# Gaussian acid blur: averaging volume, limits and crossovers

## 1. Model and conventions

- Acid starting points form a homogeneous Poisson process of density $n$ in three dimensions: positions are independent, and the count in a volume $\Omega$ is Poisson with mean $n\Omega$.
- Each acid is replaced by a normalized Gaussian with standard deviation $s$ **per axis**:

$$G(\mathbf r)=\frac{e^{-r^2/2s^2}}{(2\pi s^2)^{3/2}},\qquad c(\mathbf r)=\sum_i G(\mathbf r-\mathbf r_i).$$

- $c$ is the mean acid density for given starting points. It is not a snapshot of point positions after diffusion.
- For diffusion with constant coefficient $D$ during time $t$, $s^2=2Dt$.
- The medium is unbounded until Section 7.
- Relative variance: $\delta^2=\mathrm{Var}(c)/\langle c\rangle^2$. Normalized autocorrelation: $\rho(r)=\mathrm{Cov}[c(\mathbf 0),c(\mathbf r)]/\mathrm{Var}(c)$.

**Setting.** A model ArF resist has $n=$ 0.02 nm$^{-3}$ and $s=$ 10 nm.

## 2. Dimensional analysis

The inputs $n$ and $s$ form one dimensionless group, $ns^3$. Hence $\delta^2=f(ns^3)$.

Independent acids add their variances, so $\mathrm{Var}(c)\propto n$ at fixed $s$, while $\langle c\rangle^2=n^2$. Therefore $\delta^2\propto 1/n$, which fixes

$$\delta^2=\frac{A}{ns^3}.$$

The covariance is also proportional to $n$. This factor cancels in $\rho$, which can depend on $r/s$ alone. The constant $A$ and the function $\rho(r/s)$ need the kernel.

## 3. Prefactor and correlation

Campbell's theorem for a Poisson process gives

$$\langle c\rangle=n\int G\,d^3u=n,\qquad \mathrm{Cov}=n\int G(\mathbf u)\,G(\mathbf u+\mathbf r)\,d^3u.$$

Complete the square:

$$u^2+\lvert\mathbf u+\mathbf r\rvert^2=2\lvert\mathbf u+\mathbf r/2\rvert^2+r^2/2.$$

The remaining Gaussian integral is $(\pi s^2)^{3/2}$. Thus

$$\mathrm{Cov}=n\,\frac{(\pi s^2)^{3/2}}{(2\pi s^2)^3}\,e^{-r^2/4s^2}=\frac{n}{(4\pi s^2)^{3/2}}\,e^{-r^2/4s^2}.$$

Define the effective averaging volume $V$ and the effective acid number $N$:

$$\boxed{V=(4\pi s^2)^{3/2},\quad N=nV,\quad \delta^2=\frac1N,\quad \rho(r)=e^{-r^2/4s^2}}$$

A Poisson count in a sharp-edged volume $V$ has the same relative variance $1/(nV)$. The same volume is the integral of the correlation, $\int\rho\,d^3r=V$.

**Numbers.** $V=$ 4.45 × 10⁴ nm$^3$, $N=$ 891, $\delta=$ 3.35 %.

**Scaling.** Differentiating $\ln\delta$ gives

$$\frac{d\delta}{\delta}=-\frac12\frac{dn}{n}-\frac32\frac{ds}{s}.$$

- Doubling $n$ divides $\delta$ by $\sqrt2$.
- Doubling $s$ divides $\delta$ by $2\sqrt2$.
- With constant $D$, $\delta\propto t^{-3/4}$.
- $\delta$ is unchanged along $ns^3=\text{const}$.

In this model $\delta^2$ is a pure power of $n$ and $s$. A crossover needs either a second quantity to compare with the variance or a second length.

## 4. Density and blur: few or many acids in $V$

**Second moment.** Compare the variance with the squared mean:

$$\frac{\langle c^2\rangle}{n^2}=1+\frac1N.$$

- $N\gg1$: the leading value is 1 and the correction is $1/N$.
- $N\ll1$: the leading value is $1/N$ and its relative correction is $N$.
- The two leading values meet at $N=1$. There the full ratio is 2.

In terms of either input, the crossover lies at

$$n_*=\frac1{(4\pi s^2)^{3/2}},\qquad s_*=\frac{n^{-1/3}}{2\sqrt\pi}.$$

For the setting, $n_*=$ 2.24 × 10⁻⁵ nm$^{-3}$ at the given $s$, and $s_*=$ 1.04 nm at the given $n$. The setting lies on the many-acid side.

**Shape of the distribution, large $N$.** The cumulants of $c$ are $\kappa_j=n\int G^j\,d^3u$. Since $G^j$ is a Gaussian of variance $s^2/j$ per axis,

$$\kappa_j=n\,(2\pi s^2)^{3(1-j)/2}\,j^{-3/2},\qquad \frac{\kappa_j}{\kappa_2^{j/2}}=\frac{2^{3(j-1)/2}}{j^{3/2}}\,N^{1-j/2}.$$

All standardized cumulants with $j>2$ vanish as $N\to\infty$, so the distribution tends to a normal one. The leading departure is the skewness

$$\gamma=\frac{8}{3\sqrt3}\,\frac1{\sqrt N}.$$

For the setting, $\gamma=$ 0.0516.

**Shape of the distribution, small $N$.** Draw a sphere of radius $as$ around the observation point.

- It contains no starting point with probability $\exp(-4\pi na^3s^3/3)$.
- Choose $a=N^{-1/6}$. As $N\to0$, $a\to\infty$ but $na^3s^3\propto N^{1/2}\to0$, so the sphere is empty with probability tending to 1.
- Acids outside contribute to $\langle c\rangle/n$ the Gaussian weight beyond $as$, which tends to 0.

Hence $c/n\to0$ in probability, although its mean stays 1. Rare nearby acids carry the mean.

## 5. Separation: gradient or independent points

The relative mean-square difference between two points is

$$S(r)=\frac{\langle[c(\mathbf r)-c(\mathbf 0)]^2\rangle}{n^2}=\frac2N\left(1-e^{-r^2/4s^2}\right).$$

**Small $r$.** Expansion of the exponential gives

$$S=\frac{r^2}{2Ns^2}\left[1-\frac{r^2}{8s^2}+\dots\right].$$

The coefficient of $r^2$ is the mean-square gradient along one axis, divided by $n^2$. Adding three axes,

$$\frac{\langle\lvert\nabla c\rvert^2\rangle}{n^2}=\frac{3}{2Ns^2}.$$

The rms relative gradient therefore scales as $n^{-1/2}s^{-5/2}$, one power of $s$ steeper than $\delta$.

**Large $r$.** $S\to2/N$, the sum of two independent variances. The relative correction is $-e^{-r^2/4s^2}$.

**Crossover.** The leading forms meet at $r_*=2s$, where $S$ is 0.632 of its plateau.

**Numbers.** $r_*=$ 20 nm. The rms relative gradient is 0.410 % per nm. At a separation of 5 nm the rms relative difference is 1.17 %; the leading small-$r$ form gives 1.18 %.

## 6. A second length: finite probe

Point acids give $\delta^2\to\infty$ as $s\to0$. Average $c$ with a normalized Gaussian probe of standard deviation $b$ per axis. Convolution adds the variances of Gaussians, so $s^2$ is replaced by $s^2+b^2$:

$$\delta_b^2=\frac{1}{n\,[4\pi(s^2+b^2)]^{3/2}}.$$

**Blur-dominated, $b\ll s$:**

$$\delta_b^2=\frac{1}{n(4\pi s^2)^{3/2}}\left[1-\frac{3b^2}{2s^2}+\dots\right].$$

**Probe-dominated, $s\ll b$:**

$$\delta_b^2=\frac{1}{n(4\pi b^2)^{3/2}}\left[1-\frac{3s^2}{2b^2}+\dots\right].$$

The divergence at $s\to0$ is gone. In this limit the noise depends on probe size and density, not on blur.

**Crossover.** The leading forms meet at $b=s$. There the variance is $2^{-3/2}=$ 0.354 of either one.

**Numbers.** For an assumed probe with $b=$ 3 nm, $\delta_b=$ 3.14 %. The variance factor relative to a point probe is 0.879; its leading expansion gives 0.865.

## 7. A second length: finite film thickness

Let the film occupy $0<z<h$, with unbounded lateral extent, uniform $n$ and impermeable surfaces. Acids diffuse with constant $D$, and $s^2=2Dt$ still defines $s$.

**Vertical kernel.** Let $K_s(z,z')$ be the reflecting diffusion kernel. It conserves acid, so $\langle c\rangle=n$. It is symmetric, and two successive blurs of variance $s^2$ make one of variance $2s^2$:

$$\int_0^h K_s(z,z')^2\,dz'=K_{\sqrt2 s}(z,z).$$

Write the right side as a sum over mirror images and multiply by the lateral factor $1/(4\pi s^2)$:

$$\delta^2(z)=\frac1N\sum_{m=-\infty}^{\infty}\left[e^{-m^2h^2/s^2}+e^{-(z+mh)^2/s^2}\right].$$

Here $N=n(4\pi s^2)^{3/2}$ keeps its bulk definition.

**Near one surface, $h\to\infty$ at fixed $z$:**

$$\delta^2(z)=\frac1N\left(1+e^{-z^2/s^2}\right).$$

The variance at the surface is twice the bulk value, because reflection folds the kernel into half the space.

**Depth average.** The second group of terms integrates to one complete Gaussian, $\sqrt\pi\,s$. With $x=s/h$,

$$\overline{\delta^2}=\frac{M(x)}N,\qquad M(x)=1+\sqrt\pi\,x+2\sum_{m=1}^{\infty}e^{-m^2/x^2}.$$

Expanding the same kernel in cosines, with decay factors $e^{-k^2\pi^2x^2}$ after the doubled blur, gives the equivalent form

$$M(x)=2\sqrt\pi\,x\left[1+\sum_{k=1}^{\infty}e^{-k^2\pi^2x^2}\right].$$

**Thick film, $s\ll h$:** $M=1+\sqrt\pi\,s/h+\dots$ The correction is a surface term, linear in $s/h$.

**Thin film, $s\gg h$:**

$$\overline{\delta^2}=\frac{1}{4\pi ns^2h}\left[1+e^{-\pi^2s^2/h^2}+\dots\right].$$

The averaging volume becomes area times thickness, $4\pi s^2h$. The rms noise now falls as $s^{-1}$, or $t^{-1/2}$, instead of $s^{-3/2}$, or $t^{-3/4}$.

**Crossover.** The leading forms meet at $h_*=2\sqrt\pi\,s$. There $M=3/2+2e^{-4\pi}+\dots=$ 1.50.

**Numbers.** For an assumed thickness $h=$ 100 nm:

- $h_*=$ 35.4 nm, so the setting is on the thick-film side.
- $M=$ 1.18, and the depth-averaged variance gives an rms value of 3.64 %.
- At this thickness the change of exponent lies at $s=h/(2\sqrt\pi)=$ 28.2 nm.

The rms noise of the film passes from the steeper bulk line to the shallower thin-film line as the blur grows, and stays above both. The curves show the depth-averaged result and its two leading forms against $s$, with $n=$ 0.02 nm$^{-3}$ and $h=$ 100 nm held fixed. The vertical line marks the blur at which the leading forms meet.

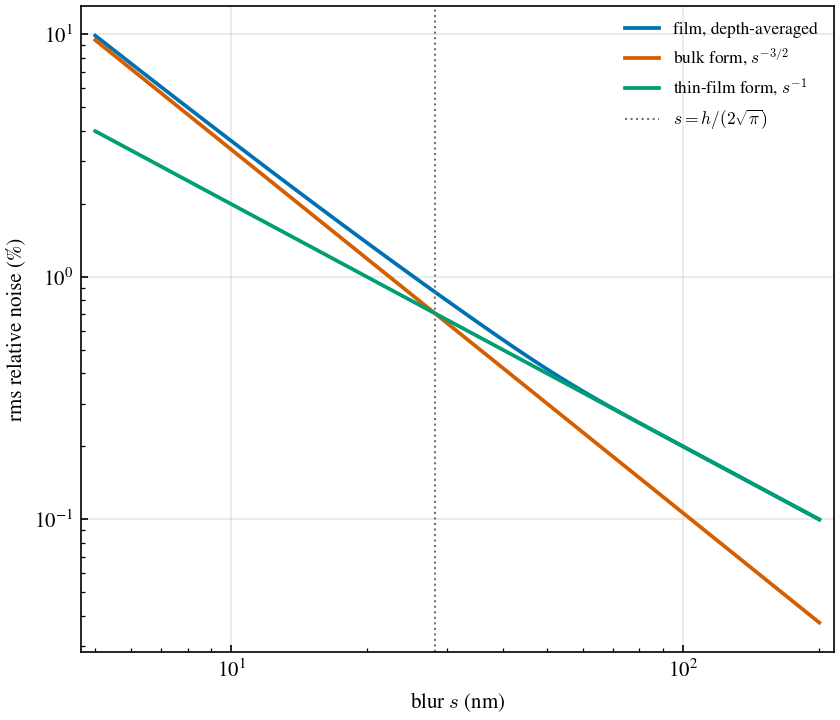

## 8. Crossover table

| Quantity varied | Comparison | Crossover | Value here |
|---|---|---|---|
| density $n$ | variance and squared mean | $(4\pi s^2)^{-3/2}$ | 2.24 × 10⁻⁵ nm$^{-3}$ |
| blur $s$ | variance and squared mean | $n^{-1/3}/(2\sqrt\pi)$ | 1.04 nm |
| separation $r$ | gradient and plateau | $2s$ | 20 nm |
| probe size $b$ | probe and blur | $s$ | 10 nm |
| thickness $h$ | thin and thick film | $2\sqrt\pi\,s$ | 35.4 nm |

## 9. Inverting the scaling law

**Task.** Keep $n$ and find the blur for a target rms noise $\delta_1=$ 1 %.

**Bulk.** Solving $\delta_1^2=1/[n(4\pi s^2)^{3/2}]$ gives

$$s=\frac{(n\delta_1^2)^{-1/3}}{2\sqrt\pi}=\text{22.4 nm}.$$

**Film of the assumed thickness.** The condition on the depth-averaged variance is

$$\frac{M(x)}{x^3}=n(4\pi)^{3/2}h^3\delta_1^2.$$

By the cosine form, the left side is $2\sqrt\pi\,x^{-2}$ times a decreasing bracket. It falls steadily from infinity to zero, so there is one root. It gives $s=xh=$ 25.3 nm.

The film needs more blur than the bulk formula predicts, because $M>1$: reflection at the surfaces reduces the averaging volume.